\section*{Antimony buried layer: surface concentration after predeposition and drive-in}

I take a wafer that fills the half-space $x\ge 0$, with its surface at $x=0$ and no antimony in it at the start. Diffusion is one-dimensional. The diffusivity is $D_1$ during the predeposition of length $t_1$ and $D_2$ during the drive-in of length $t_2$; each is constant in its step and does not depend on concentration. The surface does not move. During predeposition a source holds the surface concentration at $N_0$. During drive-in the surface is sealed, so that no antimony crosses it. I count atoms per volume by $N$ and atoms per area by $Q$.

In place of time I use the variable $\tau$ with $d\tau=D\,dt$, which turns both steps into one equation,
\begin{equation}
\frac{\partial N}{\partial \tau}=\frac{\partial^2 N}{\partial x^2}.
\label{eq:diff}
\end{equation}
The steps contribute $\tau_1=D_1t_1$ and $\tau_2=D_2t_2$, both positive, and I write
\begin{equation}
S=\tau_1+\tau_2,\qquad u=\sqrt{\frac{\tau_1}{\tau_2}}=\sqrt{\frac{D_1t_1}{D_2t_2}} .
\label{eq:u}
\end{equation}
All solutions below are the bounded ones, which the initial and boundary conditions fix uniquely.

\subsection*{Problem 1: what the predeposition leaves behind}

Find the profile at the end of predeposition, the rate at which antimony enters through the surface, and the dose $Q$.

\subsection*{Solution 1}

I try $N=N_0\,\mathrm{erfc}(\eta)$ with $\eta=x/(2\sqrt{\tau})$. Since the derivative of $\mathrm{erfc}(\eta)$ is $-2e^{-\eta^2}/\sqrt{\pi}$, the slope is
\begin{equation}
\frac{\partial N}{\partial x}=-\frac{N_0}{\sqrt{\pi\tau}}\,e^{-x^2/(4\tau)} .
\label{eq:slope}
\end{equation}
A second differentiation in $x$, and separately one differentiation of $N$ in $\tau$, give the same expression,
\begin{equation}
\frac{\partial^2 N}{\partial x^2}=\frac{N_0\,x}{2\sqrt{\pi}\,\tau^{3/2}}\,e^{-x^2/(4\tau)}=\frac{\partial N}{\partial\tau},
\end{equation}
so the trial function satisfies (\ref{eq:diff}). At $x=0$ it equals $N_0$, and for any $x>0$ it tends to zero as $\tau\to 0$. It therefore meets the conditions of the predeposition, and the profile at its end is
\begin{equation}
N_1(x)=N_0\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{\tau_1}}\right).
\label{eq:pre}
\end{equation}
By Fick's first law the number of atoms entering per area and per unit of $\tau$ is minus the slope at the surface. I call it $g$ and read it from (\ref{eq:slope}):
\begin{equation}
g(\tau)=\frac{N_0}{\sqrt{\pi\tau}} .
\label{eq:g}
\end{equation}
Integration from $0$ to $\tau_1$ gives the dose,
\begin{equation}
Q=\int_0^{\tau_1}g\,d\tau=2N_0\sqrt{\frac{\tau_1}{\pi}} .
\label{eq:dose}
\end{equation}

\subsection*{Problem 2: the sealed surface as a mirror}

Express the surface concentration at the end of drive-in as a weighted average of the predeposited profile. Show that the dose stays fixed.

\subsection*{Solution 2}

The seal requires $\partial N/\partial x=0$ at $x=0$. I continue the initial profile to negative $x$ as the even function $N_1(|x|)$ and let it diffuse on the whole line. The equation and the initial profile are unchanged under $x\to-x$, so the solution remains even. For $\tau>0$ it is also smooth, and an even smooth function has zero slope at the origin. Its right half is therefore the solution for the sealed wafer.

On the whole line, a unit source spreads into the normalised Gaussian $e^{-x^2/(4\tau_2)}/(2\sqrt{\pi\tau_2})$. At the origin the two halves contribute equally, and I obtain
\begin{equation}
N(0)=\frac{1}{\sqrt{\pi\tau_2}}\int_0^\infty N_1(x)\,e^{-x^2/(4\tau_2)}\,dx .
\label{eq:avg}
\end{equation}
The weight integrates to one over $x>0$. Because $N_1(x)<N_0$ inside the wafer, the average lies below $N_0$.

For the dose I integrate (\ref{eq:diff}) over the wafer. The right side leaves the slope at infinity minus the slope at the surface, and both vanish. Hence $Q$ keeps the value (\ref{eq:dose}) throughout the drive-in.

With (\ref{eq:pre}) inserted and $y=x/(2\sqrt{\tau_2})$, the argument of erfc becomes $y/u$, so that
\begin{equation}
N(0)=N_0F(u),\qquad F(u)=\frac{2}{\sqrt{\pi}}\int_0^\infty e^{-y^2}\,\mathrm{erfc}\!\left(\frac{y}{u}\right)dy .
\label{eq:F}
\end{equation}
The two diffusivities and the two times enter through the one number $u$.

\subsection*{Problem 3: the closed form}

Evaluate $F(u)$ and examine its limits.

\subsection*{Solution 3}

I differentiate with respect to $u$, which removes the error function:
\begin{equation}
\frac{\partial}{\partial u}\,\mathrm{erfc}\!\left(\frac{y}{u}\right)=\frac{2y}{\sqrt{\pi}\,u^2}\,e^{-y^2/u^2}.
\end{equation}
On any interval of $u$ that stays away from zero, this times $e^{-y^2}$ is bounded by a constant times $y\,e^{-y^2}$, which is integrable. I may thus differentiate under the integral:
\begin{equation}
F'(u)=\frac{4}{\pi u^2}\int_0^\infty y\,e^{-y^2(1+1/u^2)}dy
=\frac{4}{\pi u^2}\,\frac{1}{2(1+1/u^2)}=\frac{2}{\pi(1+u^2)} .
\end{equation}
As $u\to0$, the factor $\mathrm{erfc}(y/u)$ vanishes for every $y>0$ while the integrand stays below $e^{-y^2}$. Dominated convergence then gives $F(0)=0$, and integration from zero yields
\begin{equation}
N(0)=\frac{2N_0}{\pi}\arctan u=\frac{2N_0}{\pi}\arctan\sqrt{\frac{D_1t_1}{D_2t_2}} .
\label{eq:main}
\end{equation}
For a vanishing drive-in, $u\to\infty$ and $N(0)\to N_0$, as the initial profile demands. For $D_1t_1=D_2t_2$ the arctangent is $\pi/4$, and the surface concentration has fallen to $N_0/2$. For a long drive-in, $u\to0$ and $N(0)\to0$, because a fixed dose spreads without limit.

\subsection*{Problem 4: the profile from arrival times}

Derive the full profile after drive-in by following the atoms according to when they entered. Recover (\ref{eq:main}) from it.

\subsection*{Solution 4}

The predeposition profile also solves a second problem: a wafer into which the flux $g(\tau)$ of (\ref{eq:g}) is injected through the surface. In that problem I can add the contributions of all injections. A unit dose placed at a sealed surface spreads, after an interval $s$ of $\tau$, into $e^{-x^2/(4s)}/\sqrt{\pi s}$, which is twice the whole-line Gaussian. Atoms that entered at $\tau'$ have diffused for $s=S-\tau'$ by the end of drive-in. No more atoms enter after $\tau_1$. Therefore
\begin{equation}
N(x)=\frac{N_0}{\pi}\int_0^{\tau_1}\frac{e^{-x^2/[4(S-\tau')]}}{\sqrt{\tau'(S-\tau')}}\,d\tau' .
\label{eq:arrive}
\end{equation}
I substitute $y^2=\tau'/(S-\tau')$. Then $S-\tau'=S/(1+y^2)$, and
\begin{equation}
\frac{d\tau'}{\sqrt{\tau'(S-\tau')}}=\frac{2\,dy}{1+y^2} .
\end{equation}
The upper limit $\tau'=\tau_1$ becomes $y=\sqrt{\tau_1/\tau_2}=u$. The profile is
\begin{equation}
N(x)=\frac{2N_0}{\pi}\int_0^u\frac{\exp\!\left[-(1+y^2)\,x^2/(4S)\right]}{1+y^2}\,dy .
\label{eq:profile}
\end{equation}
At $x=0$ the exponential is one, the integral is $\arctan u$, and (\ref{eq:main}) returns by a route that did not use (\ref{eq:avg}).

\subsection*{Problem 5: the error of the Gaussian formula}

The Gaussian formula places the whole dose at $x=0$ at the start of drive-in. Find its relative error at the surface, a bound on this error, and the sign of the error at depth.

\subsection*{Solution 5}

The replacement profile is
\begin{equation}
N_G(x)=\frac{Q}{\sqrt{\pi\tau_2}}\,e^{-x^2/(4\tau_2)}=\frac{2N_0u}{\pi}\,e^{-x^2/(4\tau_2)} .
\label{eq:gauss}
\end{equation}
I define the error relative to (\ref{eq:main}) and expand with $\arctan u=u-u^3/3+u^5/5-\dots$:
\begin{equation}
\varepsilon=\frac{N_G(0)}{N(0)}-1=\frac{u}{\arctan u}-1=\frac{u^2}{3}-\frac{4u^4}{45}+\dots
\label{eq:eps}
\end{equation}
The error is positive for all $u>0$, since $\arctan u<u$. The atoms had already moved inward during predeposition, and the Gaussian formula puts them back at the surface.

The leading term is also an upper bound. To show this I compare $\arctan u$ with $3u/(3+u^2)$; both vanish at $u=0$, and their difference has the derivative
\begin{equation}
\frac{d}{du}\left[\arctan u-\frac{3u}{3+u^2}\right]=\frac{4u^4}{(1+u^2)(3+u^2)^2}>0 .
\end{equation}
Hence $\arctan u>3u/(3+u^2)$, which rearranges to
\begin{equation}
0<\varepsilon<\frac{u^2}{3}\qquad(u>0).
\label{eq:bound}
\end{equation}
For a tolerated overestimate $\delta$, the condition $D_2t_2\ge D_1t_1/(3\delta)$ is sufficient.

For the depth I divide (\ref{eq:profile}) by (\ref{eq:gauss}) and use $1/\tau_2=(1+u^2)/S$:
\begin{equation}
\frac{N(x)}{N_G(x)}=\frac1u\int_0^u\frac{\exp\!\left[(u^2-y^2)\,x^2/(4S)\right]}{1+y^2}\,dy .
\label{eq:ratio}
\end{equation}
This ratio starts at $\arctan(u)/u<1$, rises steadily with $x$ and grows without bound. The two profiles thus cross at one depth: the Gaussian formula is too high above it and too low below it.

For small $u$ I can locate the crossing. With $w=x^2/(4\tau_2)$ held fixed, the ratio (\ref{eq:ratio}) is $1+(2w-1)u^2/3$ up to terms of order $u^4$. It passes through one at $w=1/2$, so the crossing depth tends to $\sqrt{2D_2t_2}$ as $u\to0$.

\subsection*{Problem 6: from a target to a recipe}

With the predeposition fixed, find the drive-in time that gives a target surface concentration $N_t$, where $0<N_t<N_0$. Determine what happens if the time is taken from the Gaussian formula instead, and how $N(0)$ responds to a small change of the time.

\subsection*{Solution 6}

I set $\theta=\pi N_t/(2N_0)$, which lies between $0$ and $\pi/2$. Equation (\ref{eq:main}) then demands $u=\tan\theta$, and the required time is
\begin{equation}
t_2=\frac{D_1t_1}{D_2\tan^2\theta} .
\label{eq:time}
\end{equation}
The Gaussian formula demands $u=\theta$ and gives
\begin{equation}
t_{2G}=\frac{D_1t_1}{D_2\theta^2},\qquad \frac{t_{2G}}{t_2}=\left(\frac{\tan\theta}{\theta}\right)^2>1 .
\label{eq:tg}
\end{equation}
The Gaussian recipe is too long. The surface concentration that it reaches follows from (\ref{eq:main}) with $u=\theta$:
\begin{equation}
N(0)=\frac{2N_0}{\pi}\arctan\theta<N_t .
\label{eq:miss}
\end{equation}

For the response I note that $u$ varies as $t_2^{-1/2}$, so $du/d\ln t_2=-u/2$. The chain rule gives
\begin{equation}
\frac{d\ln N(0)}{d\ln t_2}=-\frac{u}{2(1+u^2)\arctan u} .
\label{eq:sens}
\end{equation}
The same value holds for a relative change of $D_2$, and the opposite value for a relative change of $D_1$ or $t_1$, because the four quantities enter through $u$ alone.

\subsection*{Problem 7: the antimony buried layer}

A model antimony layer is predeposited for 3600 s and driven in for 3600 s. I want its state at the end of drive-in, before an epitaxial film covers it. I assume a source-fixed surface concentration of 2 × 10¹⁹ cm$^{-3}$, a predeposition diffusivity of 10⁻¹³ cm$^2$/s and a drive-in diffusivity of 2 × 10⁻¹³ cm$^2$/s. Find the dose, the surface concentration and the concentration at a depth of 1 $\mu$m, and compare with the Gaussian formula. Then find the drive-in time for a target surface concentration of 6 × 10¹⁸ cm$^{-3}$.

\subsection*{Solution 7}

The steps contribute $D_1t_1=$ 0.0360 $\mu$m$^2$ and $D_2t_2=$ 0.0720 $\mu$m$^2$, so (\ref{eq:u}) gives $u=$ 0.707. From (\ref{eq:dose}) the dose is 4.28 × 10¹⁴ cm$^{-2}$, and the drive-in preserves it.

Equation (\ref{eq:main}) gives the surface concentration, and (\ref{eq:profile}), integrated numerically, gives the value at depth. The Gaussian values come from (\ref{eq:gauss}). The last row uses (\ref{eq:time}) and (\ref{eq:tg}).

\begin{center}
\begin{tabular}{lll}
Quantity & Two-step solution & Gaussian formula \\
\hline
Surface concentration (cm$^{-3}$) & 7.84 × 10¹⁸ & 9.00 × 10¹⁸ \\
Concentration at depth (cm$^{-3}$) & 5.76 × 10¹⁷ & 2.80 × 10¹⁷ \\
Drive-in time for the target (s) & 6930 & 8110 \\
\end{tabular}
\end{center}

At the surface the Gaussian formula is too high by 14.9 percent. The leading term $u^2/3$ amounts to 16.7 percent and lies above this error, in accord with (\ref{eq:bound}). At the chosen depth the Gaussian formula is too low, so this depth lies beyond the crossing of the two profiles.

If I ran the target recipe with the Gaussian time, (\ref{eq:miss}) shows that the surface would end at 5.61 × 10¹⁸ cm$^{-3}$, which is 6.55 percent below the target. The time from (\ref{eq:time}) meets the target within the model.

The two-step surface concentration (\ref{eq:main}) is compared with the Gaussian value, (\ref{eq:gauss}) at $x=0$, in the figure as the drive-in time varies, with the predeposition fixed at 3600 s and $N_0$, $D_1$ and $D_2$ as assumed above. The Gaussian curve lies higher throughout and therefore reaches the target later, though the gap narrows as the drive-in lengthens. For the shortest drive-ins it even exceeds the source value $N_0$, which the two-step solution never does.

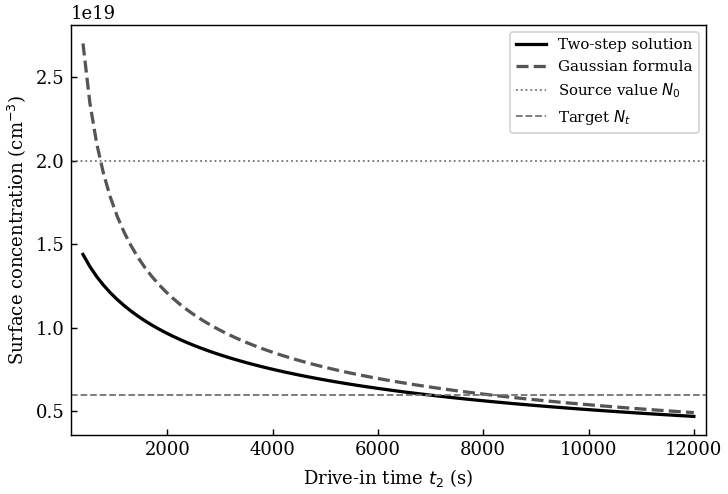

For the original drive-in, (\ref{eq:sens}) gives a logarithmic slope of −0.383. A drive-in that is one percent longer therefore lowers the surface concentration by 0.383 percent to first order.

Finally, I ask when the Gaussian formula may replace (\ref{eq:main}) with an overestimate of at most 2 percent. The sufficient condition from Problem 5 is a drive-in of at least 30000 s after the same predeposition. These numbers belong to the model layer with its assumed diffusivities and source concentration; the relations between them follow from constant diffusivity in each step, a fixed surface concentration during predeposition and a sealed, stationary surface during drive-in.